# Exponentially small diffusion leak through a thermophoretic barrier

## Question

Tungsten particles of diameter 50 nm are suspended in hydrogen above a horizontal wafer at 650 K. The height $z$ is measured upward from the wafer and $r$ is the distance from the flow axis. Near the wafer the axial gas velocity is $u_z=-bz^2$ with $b>0$. Thermophoresis, reduced by settling, gives the particles a constant net drift $V>0$ upward, relative to the gas. The wafer absorbs every particle that touches it, and far above it the number density is $n_\infty$. The deposition velocity $v_d$ is the particle flux into the wafer divided by $n_\infty$.

Show that

$$v_d=\frac{D}{\displaystyle\int_0^\infty \exp\!\left(\frac{Vz}{D}-\frac{bz^3}{3D}\right)dz},$$

and that, with $\delta=\sqrt{V/b}$ and $\Lambda=V\delta/D\gg1$,

$$v_d\simeq\sqrt{\frac{b\delta D}{\pi}}\;\exp\!\left(-\frac{2V\delta}{3D}\right).$$

Give two derivations by different methods, evaluate the leak for a model reactor, and state what each derivation assumes. (20 marks)

## Common starting point (4 marks)

The gas density is taken as uniform, so the velocity field has zero divergence. With $u_z=-bz^2$ and regularity on the axis, this requires $u_r=brz$:

$$\frac1r\frac{\partial (r u_r)}{\partial r}+\frac{\partial u_z}{\partial z}=2bz-2bz=0 .$$

Both components vanish at $z=0$, as the no-slip condition demands.

The particles are dilute, do not coagulate, and have negligible inertia by premise. Their flux is $\mathbf J=(\mathbf u+V\hat{\mathbf z})n-D\nabla n$ with constant diffusivity $D$. The supply from above is uniform in $r$, so a steady solution $n(z)$ exists that is independent of $r$. Setting $\nabla\cdot\mathbf J=0$ and using $\nabla\cdot\mathbf u=0$ gives

$$D\,n''=(V-bz^2)\,n',\qquad n(0)=0,\qquad n(\infty)=n_\infty .$$

The convective and drift parts of the flux vanish at the wafer because $n(0)=0$. The flux into the wafer is therefore $Dn'(0)$, and

$$v_d=\frac{D\,n'(0)}{n_\infty}.$$

The axial particle velocity $V-bz^2$ is upward below $z=\delta$ and downward above it. A particle without diffusion would approach the plane $z=\delta$ and leave radially with the gas. Deposition requires diffusion against the upward drift below that plane.

## Derivation 1: direct integration and Laplace's method (5 marks)

**Exact integral.** The equation is of first order in $n'$. Its solution is

$$n'(z)=n'(0)\exp\!\left(\frac{Vz}{D}-\frac{bz^3}{3D}\right).$$

Integration from $0$ to $\infty$, with the two boundary values, gives

$$n_\infty=n'(0)\int_0^\infty \exp\!\left(\frac{Vz}{D}-\frac{bz^3}{3D}\right)dz .$$

Substitution in $v_d=Dn'(0)/n_\infty$ yields the first required formula.

**Position of the maximum.** The derivative of the exponent is $(V-bz^2)/D$. For $z>0$ it vanishes at $z=\delta$, where it changes from positive to negative. Put $z=\delta(1+q)$ and use $V=b\delta^2$:

$$\frac{Vz}{D}-\frac{bz^3}{3D}=\Lambda\left[(1+q)-\frac{(1+q)^3}{3}\right]=\frac{2\Lambda}{3}-\Lambda\left(q^2+\frac{q^3}{3}\right).$$

Hence the integral, called $I$, is

$$I=\delta\,e^{2\Lambda/3}\int_{-1}^{\infty}\exp\!\left[-\Lambda\left(q^2+\frac{q^3}{3}\right)\right]dq .$$

**Large $\Lambda$.** Let $w=\sqrt\Lambda\,q$. Then

$$I=\frac{\delta\,e^{2\Lambda/3}}{\sqrt\Lambda}\int_{-\sqrt\Lambda}^{\infty}\exp\!\left(-w^2-\frac{w^3}{3\sqrt\Lambda}\right)dw .$$

For $q\ge-1$ one has $q^2+q^3/3=q^2(1+q/3)\ge 2q^2/3$. The integrand is therefore bounded by $e^{-2w^2/3}$ for every $\Lambda$, and at fixed $w$ it tends to $e^{-w^2}$. By dominated convergence the integral tends to $\sqrt\pi$, so

$$I\simeq\delta\sqrt{\frac{\pi}{\Lambda}}\,e^{2\Lambda/3}=\sqrt{\frac{\pi D}{b\delta}}\;e^{2\Lambda/3},$$

where $\delta^2/\Lambda=\delta D/V=D/(b\delta)$ was used. Finally,

$$v_d=\frac DI\simeq\sqrt{\frac{b\delta D}{\pi}}\,e^{-2\Lambda/3}. $$

**First correction.** Expansion of the cubic part of the exponential gives

$$1-\frac{w^3}{3\sqrt\Lambda}+\frac{w^6}{18\Lambda}+\dots$$

The odd term integrates to zero, and $\int_{-\infty}^{\infty}w^6e^{-w^2}dw=\tfrac{15}{8}\sqrt\pi$. Thus

$$v_d=\sqrt{\frac{b\delta D}{\pi}}\,e^{-2\Lambda/3}\left[1+\frac{5}{48\Lambda}+O(\Lambda^{-2})\right]^{-1}.$$

## Derivation 2: Laplace transform and Airy functions (6 marks)

This route does not integrate the equation for $n'$ in $z$. It turns the equation into one for a transform whose value at zero argument is already known.

**Transform.** Write $g(z)=n'(z)$ and

$$G(p)=\int_0^\infty e^{-pz}g(z)\,dz,\qquad p\ge0 .$$

For $z\ge2\delta$, the equation $Dg'=(V-bz^2)g$ has $V-bz^2\le-3V$. Thus $|g|$ decays at least as fast as $e^{-3Vz/D}$, and the transform and its derivatives exist at $p=0$. The boundary values of $n$ give

$$G(0)=n(\infty)-n(0)=n_\infty .$$

The transform of $z^2g$ is $G''(p)$, and that of $g'$ is $pG-g(0)$. The differential equation becomes

$$bG''(p)=(V-Dp)\,G(p)+D\,g(0),\qquad Dg(0)=n_\infty v_d .$$

**Airy form.** Define a velocity $c=(bD^2)^{1/3}$ and the variable $y=(V-Dp)/c$. Since $d/dp=-(D/c)\,d/dy$ and $bD^2=c^3$,

$$\frac{d^2G}{dy^2}-yG=\frac{n_\infty v_d}{c}.$$

The point $p=0$ corresponds to $y=X$, with $X=V/c=\Lambda^{2/3}$. The limit $p\to\infty$ corresponds to $y\to-\infty$.

**Choice of solution.** The homogeneous equation has the solutions $\mathrm{Ai}(y)$ and $\mathrm{Bi}(y)$, with Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$. Variation of parameters gives the particular solution

$$G=\frac{\pi n_\infty v_d}{c}\,S(y),$$

$$S(y)=\mathrm{Bi}(y)\int_{-\infty}^{y}\mathrm{Ai}(\eta)\,d\eta-\mathrm{Ai}(y)\int_{-\infty}^{y}\mathrm{Bi}(\eta)\,d\eta .$$

As $y\to-\infty$, the Airy functions oscillate with amplitude proportional to $|y|^{-1/4}$, and the two integrals are $O(|y|^{-3/4})$. Hence $S=O(|y|^{-1})$.

The initial-value theorem requires $pG(p)\to g(0)$, so $G$ also decays as $|y|^{-1}$. A nonzero added combination of $\mathrm{Ai}$ and $\mathrm{Bi}$ would decay more slowly, as an oscillation of amplitude $|y|^{-1/4}$. Both added coefficients must therefore be zero.

**Deposition velocity.** The condition $G=n_\infty$ at $y=X$ gives, for every $V>0$,

$$v_d=\frac{c}{\pi S(X)} .$$

For evaluation, $\int_{-\infty}^0\mathrm{Ai}\,d\eta=2/3$ and $\int_{-\infty}^0\mathrm{Bi}\,d\eta=0$.

This is the first required formula in another form. The substitution $z=(D/b)^{1/3}\tau$ in that formula gives

$$v_d=\frac{c}{\displaystyle\int_0^\infty e^{X\tau-\tau^3/3}\,d\tau}.$$

To identify the denominator with $\pi S(X)$, let $H(y)=\int_0^\infty e^{y\tau-\tau^3/3}d\tau$. Then

$$H''-yH=\int_0^\infty(\tau^2-y)e^{y\tau-\tau^3/3}d\tau=\left[-e^{y\tau-\tau^3/3}\right]_0^\infty=1 .$$

The function $\pi S$ satisfies the same equation. For $y<0$, $0<H(y)<\int_0^\infty e^{-|y|\tau}d\tau=1/|y|$, so $H$ and $\pi S$ also have the same decay. Their difference is a homogeneous solution that must vanish, and $H=\pi S$.

**Large $\Lambda$.** For $X\to\infty$ the standard Airy asymptotics are

$$\mathrm{Bi}(X)\simeq\frac{e^{2X^{3/2}/3}}{\sqrt\pi\,X^{1/4}},\qquad \mathrm{Ai}(X)\simeq\frac{e^{-2X^{3/2}/3}}{2\sqrt\pi\,X^{1/4}} .$$

They imply $\int_X^\infty\mathrm{Ai}\,d\eta\simeq\mathrm{Ai}(X)/\sqrt X$ and $\int_0^X\mathrm{Bi}\,d\eta\simeq\mathrm{Bi}(X)/\sqrt X$. Since $\int_{-\infty}^{\infty}\mathrm{Ai}\,d\eta=1$, the difference $S(X)-\mathrm{Bi}(X)$ tends to zero as $-1/(\pi X)$, while $\mathrm{Bi}(X)$ grows exponentially. Therefore

$$v_d\simeq\frac{c}{\pi\,\mathrm{Bi}(X)}\simeq\frac{c\,X^{1/4}}{\sqrt\pi}\,e^{-2X^{3/2}/3}.$$

Now $X^{3/2}=V^{3/2}/(b^{1/2}D)=\Lambda$. Also $c\,X^{1/4}=c^{3/4}V^{1/4}=(bV)^{1/4}D^{1/2}=\sqrt{b\delta D}$, because $b\delta=\sqrt{bV}$. The result is again

$$v_d\simeq\sqrt{\frac{b\delta D}{\pi}}\,e^{-2V\delta/(3D)} .$$

## Evaluation for a model reactor (3 marks)

Assume a hydrogen pressure of 1000 Pa, a flow coefficient $b=$ 500 $\mathrm{m^{-1}\,s^{-1}}$ and a net upward drift $V=$ 1 cm/s. Gas properties are evaluated at the wafer temperature. The results belong to this model.

For a sphere much smaller than the mean free path, moving slowly compared with the gas molecules and reflecting them specularly, Epstein's friction coefficient is

$$f=\frac83\sqrt{2\pi m k_BT}\;N\left(\frac{d}{2}\right)^2,\qquad N=\frac{P}{k_BT}.$$

Here $m=$ 2.016 amu is the mass of a hydrogen molecule and $d$ is the particle diameter. With an assumed molecular collision diameter $d_m=$ 0.27 nm, the mean free path $1/(\sqrt2\,\pi d_m^2N)$ is 27.7 µm, more than 100 times $d$.

The Einstein relation gives $D=k_BT/f=$ 3.52 × 10⁻⁶ $\mathrm{m^2/s}$. The particle density does not enter $f$; it enters the model through the settling part of $V$.

The stagnation height is $\delta=$ 4.47 mm and $\Lambda=$ 12.7. The table compares the integral formula with its leading asymptotic form, including half and twice the assumed drift.

| $V$ (cm/s) | $\Lambda$ | $v_d$, integral (m/s) | $v_d$, asymptotic (m/s) | asymptotic / integral |
|---|---|---|---|---|
| 0.500 | 4.50 | 6.54 × 10⁻⁵ | 6.64 × 10⁻⁵ | 1.016 |
| 1 | 12.7 | 3.27 × 10⁻⁷ | 3.29 × 10⁻⁷ | 1.009 |
| 2 | 36.0 | 7.25 × 10⁻¹⁴ | 7.27 × 10⁻¹⁴ | 1.003 |

Without drift, the integral formula at $V=0$ gives

$$v_0=\frac{D}{(3D/b)^{1/3}\,\Gamma(4/3)},$$

which is 0.00143 m/s. At the assumed drift, the barrier lowers deposition by a factor $v_0/v_d=$ 4360.

For an assumed density $n_\infty=$ 1000 $\mathrm{cm^{-3}}$ and an exposure of 60 s, the mean deposit $n_\infty v_d t$ is 1.96 particles per $\mathrm{cm^2}$.

The asymptotic formula also gives the sensitivities, each with the other two parameters fixed:

$$\frac{\partial\ln v_d}{\partial\ln V}=\frac14-\Lambda,\qquad
\frac{\partial\ln v_d}{\partial\ln b}=\frac14+\frac{\Lambda}{3},\qquad
\frac{\partial\ln v_d}{\partial\ln D}=\frac12+\frac{2\Lambda}{3}.$$

At large $\Lambda$ a stronger upward drift lowers the leak, while a stronger flow toward the wafer or a larger diffusivity raises it.

At weak drift the integral formula levels off toward $v_0$, while the asymptotic form falls well below it. Both are plotted against $V$ with $b=$ 500 $\mathrm{m^{-1}\,s^{-1}}$ and $D=$ 3.52 × 10⁻⁶ $\mathrm{m^2/s}$ held fixed. Toward the assumed drift of 1 cm/s the two curves nearly coincide and drop steeply.

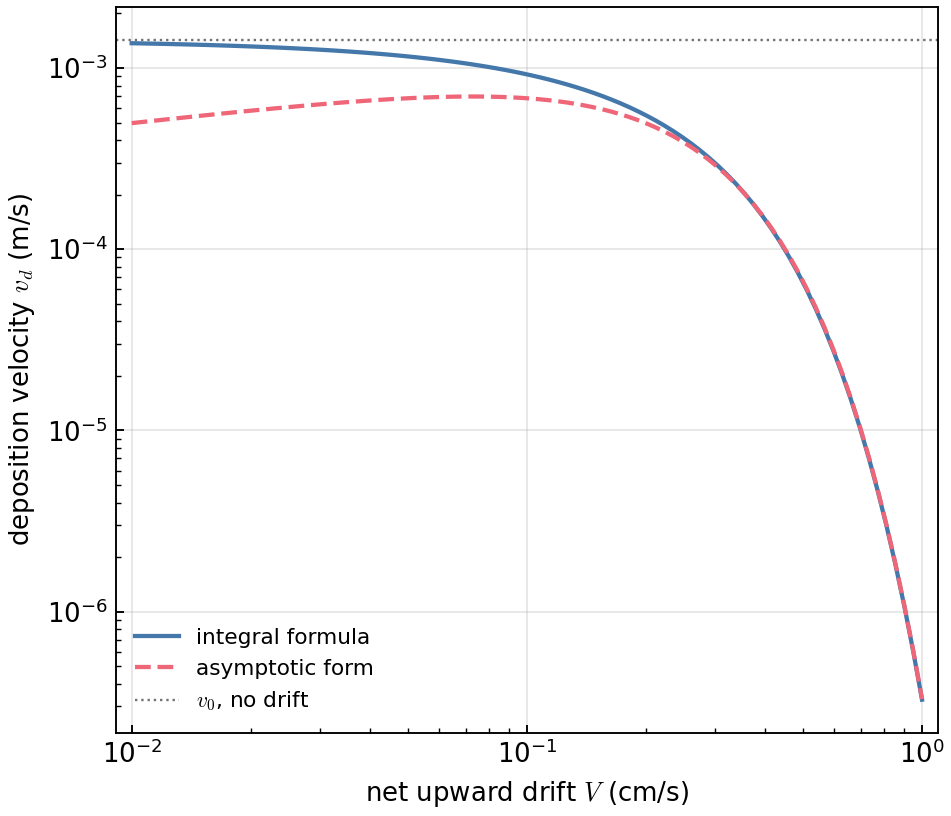

## What each route assumes (2 marks)

**Both routes** assume steady axisymmetric flow of uniform density, $u_z=-bz^2$ throughout the region that determines the integral, constant $V>0$ and $D$, dilute particles without inertia or coagulation, a radially uniform supply and an absorbing wafer. The simple exponential formula further assumes $\Lambda\gg1$.

**Derivation 1** uses the first-order equation for $n'$.  Its asymptotic step uses the single interior maximum of the exponent and the bound that permits dominated convergence.

**Derivation 2** uses the polynomial form of $V-bz^2$, which makes the transformed equation an Airy equation. It needs decay of $n'$ sufficient for the transform at $p=0$, the initial-value theorem to select the solution, and the standard asymptotics of $\mathrm{Ai}$ and $\mathrm{Bi}$. It does not use the integral over $z$ or an expansion about its maximum to obtain $v_d$.